# Loss probability from the two deposits in a slit cavity

**Student:** Radicals enter a flat cavity through a slit in its top plate, and afterwards I have a film on both inner faces. You claim that the ratio of the two deposits gives the loss probability per impact. I'd expect it to depend on sticking, on the slit and on the directions in which radicals leave a surface. How can all of that drop out?

**Lecturer:** The claim rests on premises, so I'll state them first.

1. *Geometry.* Two flat parallel plates face each other at a distance $d$ and extend without limit. The top plate has a straight slit of width $w$ and unlimited length. The coordinate $x$ runs across the slit, with $x=0$ at its centre. "Top" means the inner face of the upper plate outside the slit mouth, and "bottom" means the inner face of the lower plate.
2. *Flight.* Radicals fly in straight lines between surfaces. They neither collide nor react in the gas, and none are created inside the cavity.
3. *Loss.* At each impact a radical is lost with probability $b$, where $0<b<1$. This probability is the same on both faces and doesn't depend on the radical's past, its angle of arrival or the film already present. A radical that isn't lost leaves again from the point of impact, unchanged.
4. *Sticking.* A fraction $s/b$ of the lost radicals enters the film, with $0<s\le b$. The others leave as stable molecules that make no deposit.
5. *Film.* Each radical that enters the film adds the same film volume on either face, and there is no other source or removal of film. The film is thin enough that $d$ and $w$ stay constant.
6. *Directions.* Radicals entering through the slit, and radicals leaving a surface, follow the cosine law. The probability per unit solid angle at angle $\theta$ from the normal is $\cos\theta/\pi$.

There is also a counting convention. Each downward crossing of the slit mouth is one entry, and each upward crossing is one exit. A radical that exits and returns counts as a new entry.

**Student:** Then start with sticking. If I halve $s$, I get less film. Why shouldn't the ratio change?

**Lecturer:** An impact leads to loss with probability $b$, and a loss leads to film with probability $s/b$. An impact therefore adds a radical to the film with probability

$$b\cdot\frac{s}{b}=s .$$

Let $F$ be the number of entries per unit length of slit during the process. Let $N_B$ and $N_T$ be the mean numbers of impacts on bottom and top per entry. The geometry is uniform along the slit, so the numbers of deposited radicals per unit length are

$$D_B=F\,s\,N_B,\qquad D_T=F\,s\,N_T .$$

Their ratio is

$$R\equiv\frac{D_T}{D_B}=\frac{N_T}{N_B}.$$

Halving $s$ at fixed $b$ halves both deposits and leaves $R$ unchanged. By the same token, $R$ can't tell you $s$.

**Student:** You divided by $N_B$ and treated both means as finite. A radical could bounce for a very long time.

**Lecturer:** The means are finite because $b>0$. The $n$th impact requires survival of the $n-1$ impacts before it, so it happens with probability at most $(1-b)^{n-1}$. Hence

$$N_B+N_T\le\sum_{n=1}^{\infty}(1-b)^{n-1}=\frac1b .$$

The denominator isn't zero either. An entering radical moves downward, and under the cosine law an exactly horizontal direction has probability zero. Its first impact is therefore on the bottom with probability one, so $N_B\ge1$.

## The balance between the faces

**Student:** Fine. Now the ratio itself.

**Lecturer:** Ask where a radical was just before it struck the top. It was moving upward. It can't have come straight from the slit, because entering radicals move downward. It can't have come from the top, because radicals leaving the top also move downward. By premise 2 nothing turns it around in the gas. So its flight began on the bottom.

Now count the flights that begin on the bottom. There are $N_B$ impacts there per entry, and each is survived with probability $1-b$. That gives $(1-b)N_B$ departures. Each departing radical reaches the plane of the top plate, where it meets either the top face or the slit mouth. Let $\varepsilon$ be the fraction of these departures that pass through the mouth. Then

$$N_T=(1-b)(1-\varepsilon)N_B ,$$

and division by $N_B$ gives

$$R=(1-b)(1-\varepsilon).$$

In the limit of no escape, $\varepsilon\to0$, this becomes

$$\boxed{R=1-b,\qquad b=1-R.}$$

**Student:** That was suspiciously short. I'd have followed one radical from impact to impact and added everything up.

**Lecturer:** Do that for $\varepsilon=0$. The impacts alternate: bottom, top, bottom, top. The first is certain, and every later one needs one more survival. So

$$N_B=1+(1-b)^2+(1-b)^4+\dots=\frac{1}{1-(1-b)^2}=\frac{1}{b(2-b)},$$

$$N_T=(1-b)+(1-b)^3+\dots=\frac{1-b}{b(2-b)} .$$

The quotient is $1-b$ again. The sum is

$$N_B+N_T=\frac{2-b}{b(2-b)}=\frac1b ,$$

so the total deposit is $Fs/b$. This agrees with premise 4: without escape every entering radical is eventually lost, and a fraction $s/b$ of the losses makes film.

**Student:** What if the two faces aren't equivalent? One could be hotter.

**Lecturer:** Then replace the common $b$ and $s$ by separate values for each face: loss probabilities $b_B$ and $b_T$, and sticking probabilities $s_B$ and $s_T$. The top is supplied by survivors of bottom impacts, so without escape $N_T=(1-b_B)N_B$. The deposits are $D_T=Fs_TN_T$ and $D_B=Fs_BN_B$. Therefore

$$R=\frac{s_T}{s_B}(1-b_B).$$

The sticking probability cancels when it is equal on both faces. The loss probability of the top doesn't enter this ratio explicitly, because at given sticking probabilities it affects both deposits only through $N_B$, which cancels in the ratio.

## How much can leave through the slit?

**Student:** You set $\varepsilon$ to zero, but the first impact lies close to the slit. That is where escape should be easiest.

**Lecturer:** So let's bound $\varepsilon$ using the cosine law. Take a radical leaving one plate, and let $u$ and $v$ be its displacements across and along the slit when it reaches the opposite plane. The flight length is $r=\sqrt{u^2+v^2+d^2}$, and $\cos\theta=d/r$. An area element $du\,dv$ of the opposite plane fills the solid angle $\cos\theta\,du\,dv/r^2$. The probability density per unit area is thus

$$\frac{\cos^2\theta}{\pi r^2}=\frac{d^2}{\pi(u^2+v^2+d^2)^2}.$$

With $\rho^2=u^2+d^2$, the integral over $v$ follows from $\int_{-\infty}^{\infty}dv/(v^2+\rho^2)^2=\pi/(2\rho^3)$. The density of the displacement across the slit is

$$g(u)=\frac{d^2}{2(u^2+d^2)^{3/2}} .$$

This function is even and falls as $|u|$ grows. An interval of length $w$ therefore collects the most probability when it is centred on $u=0$. That is the case for a departure point directly below the middle of the slit. For any departure point, the chance of passing through the mouth is at most

$$\varepsilon_m=\int_{-w/2}^{w/2}g(u)\,du=\left[\frac{u}{2\sqrt{u^2+d^2}}\right]_{-w/2}^{w/2}=\frac{w}{\sqrt{w^2+4d^2}} .$$

Since $\varepsilon$ is an average of such chances, $0\le\varepsilon\le\varepsilon_m$. Solving $R=(1-b)(1-\varepsilon)$ for $b$ gives $b=1-R/(1-\varepsilon)$, which falls as $\varepsilon$ rises. Therefore

$$1-\frac{R}{1-\varepsilon_m}\;\le\; b\;\le\;1-R .$$

Ignoring the slit can overstate $b$, but can't understate it. As $w/d\to0$, $\varepsilon_m\to0$ and the interval closes on $1-R$. This is what "narrow" means here.

**Student:** My plates end somewhere, and my gas isn't empty. You assumed both problems away.

**Lecturer:** We can find out how often a radical in the unlimited, collisionless cavity would notice them. Both answers follow from mean lengths per flight.

The mean sideways displacement, counted without sign, is

$$\langle|u|\rangle=2\int_0^\infty u\,g(u)\,du=d^2\int_0^\infty\frac{u\,du}{(u^2+d^2)^{3/2}}=d .$$

The mean flight length follows from $r=d/\cos\theta$ and the angular density $2\sin\theta\cos\theta$:

$$\langle r\rangle=\int_0^{\pi/2}\frac{d}{\cos\theta}\,2\sin\theta\cos\theta\,d\theta=2d .$$

**Student:** Those are values for one flight, and the number of flights is random.

**Lecturer:** Whether the $n$th flight takes place depends on earlier events, not on its own direction. It takes place with probability at most $(1-b)^{n-1}$. Its contribution to the mean summed sideways displacement is therefore at most $(1-b)^{n-1}d$, and the sum over $n$ is at most $d/b$. The same reasoning bounds the mean total path by $2d/b$.

Now consider a distance $L>w/2$ from the slit centre. A radical starts within $w/2$ of that centre. To pass $|x|=L$, it must collect a summed sideways displacement of at least $L-w/2$. Markov's inequality for a non-negative quantity gives

$$P(\text{passes }L)\le\frac{d}{b\,(L-w/2)} .$$

For gas collisions, let $\lambda$ be the mean free path. A path of length $r$ contains a collision with probability $1-e^{-r/\lambda}\le r/\lambda$. Averaging over the total path gives

$$P(\text{collides before loss or exit})\le\frac{2d}{b\lambda}.$$

So "wide" means $L\gg d/b$, and "collisionless" means $\lambda\gg d/b$. A small $b$ makes both conditions harder to meet, because the radical makes more flights.

## Several fragments at once

**Student:** A plasma that breaks up an organosilicon precursor can send in more than one kind of fragment. Whose $b$ do I get?

**Lecturer:** Label the kinds by $i$, and let each satisfy the premises with its own $b_i$ and $s_i$. Measure deposits as film volume. Let $D_{B,i}$ be the bottom deposit made by kind $i$. Without escape, its top deposit is $(1-b_i)D_{B,i}$. Summing over the kinds,

$$R=\frac{\sum_i(1-b_i)D_{B,i}}{\sum_iD_{B,i}}=1-\bar b,\qquad \bar b=\frac{\sum_i b_iD_{B,i}}{\sum_iD_{B,i}} .$$

The ratio gives the mean loss probability, weighted by each kind's share of the bottom deposit. A fragment with $s_i=0$ has no weight in this mean, whatever its $b_i$. With a single depositing kind, $\bar b$ is its $b$.

## Why the whole deposit is needed

**Student:** Integrating a film over a wide plate is tedious. Why not measure the thickness beside the slit on top, and straight below it on the bottom?

**Lecturer:** Because the balance holds for totals, and the two profiles have different shapes. Let's calculate the local ratio for a slit with $w/d\to0$, so that all entries occur at $x=0$ and $\varepsilon\to0$. The top thickness at $x=0$ then means its limit at the slit edge.

Write $a=1-b$. The position of the $n$th impact is the sum of $n$ independent displacements, each with density $g$. Call the density of this sum $g_n$. Bottom impacts have odd $n$ and top impacts have even $n$, so the impacts per entry and unit width are

$$n_B(x)=\sum_{j=0}^{\infty}a^{2j}g_{2j+1}(x),\qquad n_T(x)=\sum_{j=0}^{\infty}a^{2j+1}g_{2j+2}(x).$$

Sums of independent displacements become products under a Fourier transform. With the dimensionless wave number $q$, Basset's integral gives

$$k(q)=\int_{-\infty}^{\infty}g(u)\cos(qu/d)\,du=q\,K_1(q),$$

where $K_1$ is the modified Bessel function of the second kind. Inverting the transform at $x=0$ gives

$$g_n(0)=\frac{1}{\pi d}\int_0^\infty k(q)^n\,dq .$$

For $q>0$ we have $k>0$, because $K_1>0$. We also have $k<1$, because $g$ is positive with integral one and the cosine is below one except at isolated points. All terms are positive, so the geometric series may be summed under the integral:

$$R_0\equiv\frac{n_T(0)}{n_B(0)}=a\,\frac{\displaystyle\int_0^\infty\frac{k^2}{1-a^2k^2}\,dq}{\displaystyle\int_0^\infty\frac{k}{1-a^2k^2}\,dq}.$$

**Student:** And this differs from $1-b$ in a definite direction?

**Lecturer:** Yes. Since $0<k<1$, we have $k^2<k$ at every $q>0$. The upper integral is smaller than the lower one, so $R_0<a=1-b$. Reading $1-R_0$ as the loss probability gives too large a value.

The total deposits correspond to $q=0$, where $k=1$. The same two series then give $a/(1-a^2)$ and $1/(1-a^2)$, with quotient $a$. Integrating over the plates removes the difference in shape.

## Organosilicon fragments in a plasma oxide process

**Student:** Put numbers in. Suppose I expose such a cavity in a plasma oxide process.

**Lecturer:** Take a model system with one kind of depositing organosilicon fragment that obeys the premises. The made-up data of the exercise are these:

| Quantity | Value |
|---|---|
| Gap $d$ | 100 µm |
| Slit width $w$ | 10 µm |
| Distance $L$ from slit centre to plate edge | 20 mm |
| Bottom film, thickness integrated over $x$ | 1 µm² |
| Top film, thickness integrated over $x$ | 0.65 µm² |

The mean free path is an assumed 20 mm. By premise 5 the ratio of the integrated thicknesses is the ratio of the deposits:

$$R=\frac{0.65}{1}=0.650.$$

Without escape, $b=1-R=0.350$. The slit allows at most $\varepsilon_m=0.0499$, so the interval derived above is

$$0.3158\le b\le 0.3500.$$

The slit width $w$ is varied in the figure, with the gap held at $d=100$ µm and the deposit ratio at $R=0.650$; the two curves are the bounds on $b$. They meet at $1-R$ as $w\to0$, and the lower bound drops away as the slit widens, so the same measured ratio fixes $b$ less and less closely.

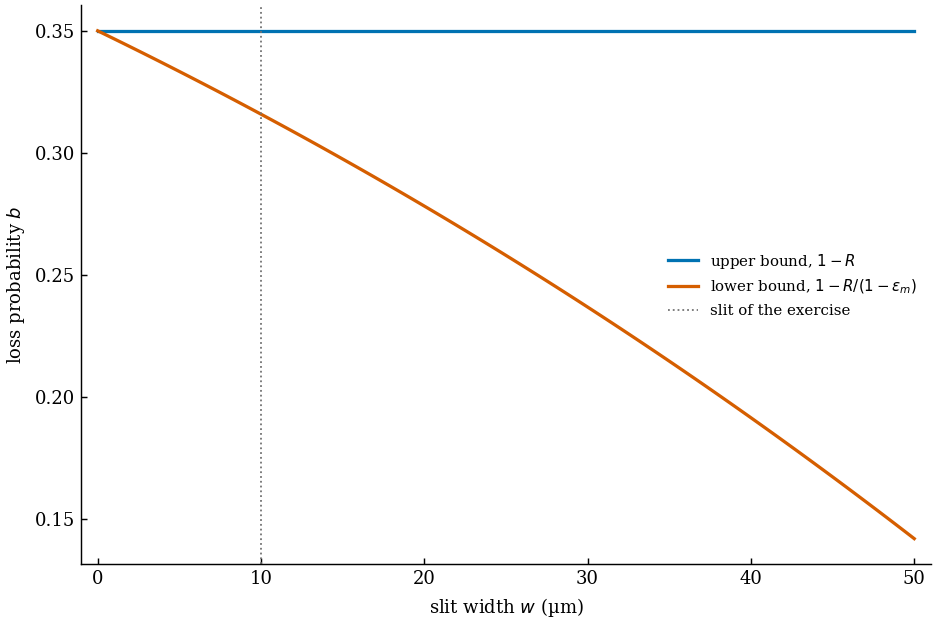

**Student:** Are the plates wide enough, and is the gas thin enough?

**Lecturer:** Use the lower end of the interval for $b$, since it gives the larger bounds. In the unlimited cavity, at most 1.58 percent of the entering radicals would ever pass the distance $L$. With the assumed mean free path, at most 3.17 percent would collide in the gas before loss or exit.

**Student:** And my shortcut with two thicknesses at the slit?

**Lecturer:** For a vanishingly narrow slit and $b=0.350$, the local formula gives $R_0=0.417$. You would report a loss probability of $1-R_0=0.583$, while the integrated deposits of the same model give 0.350.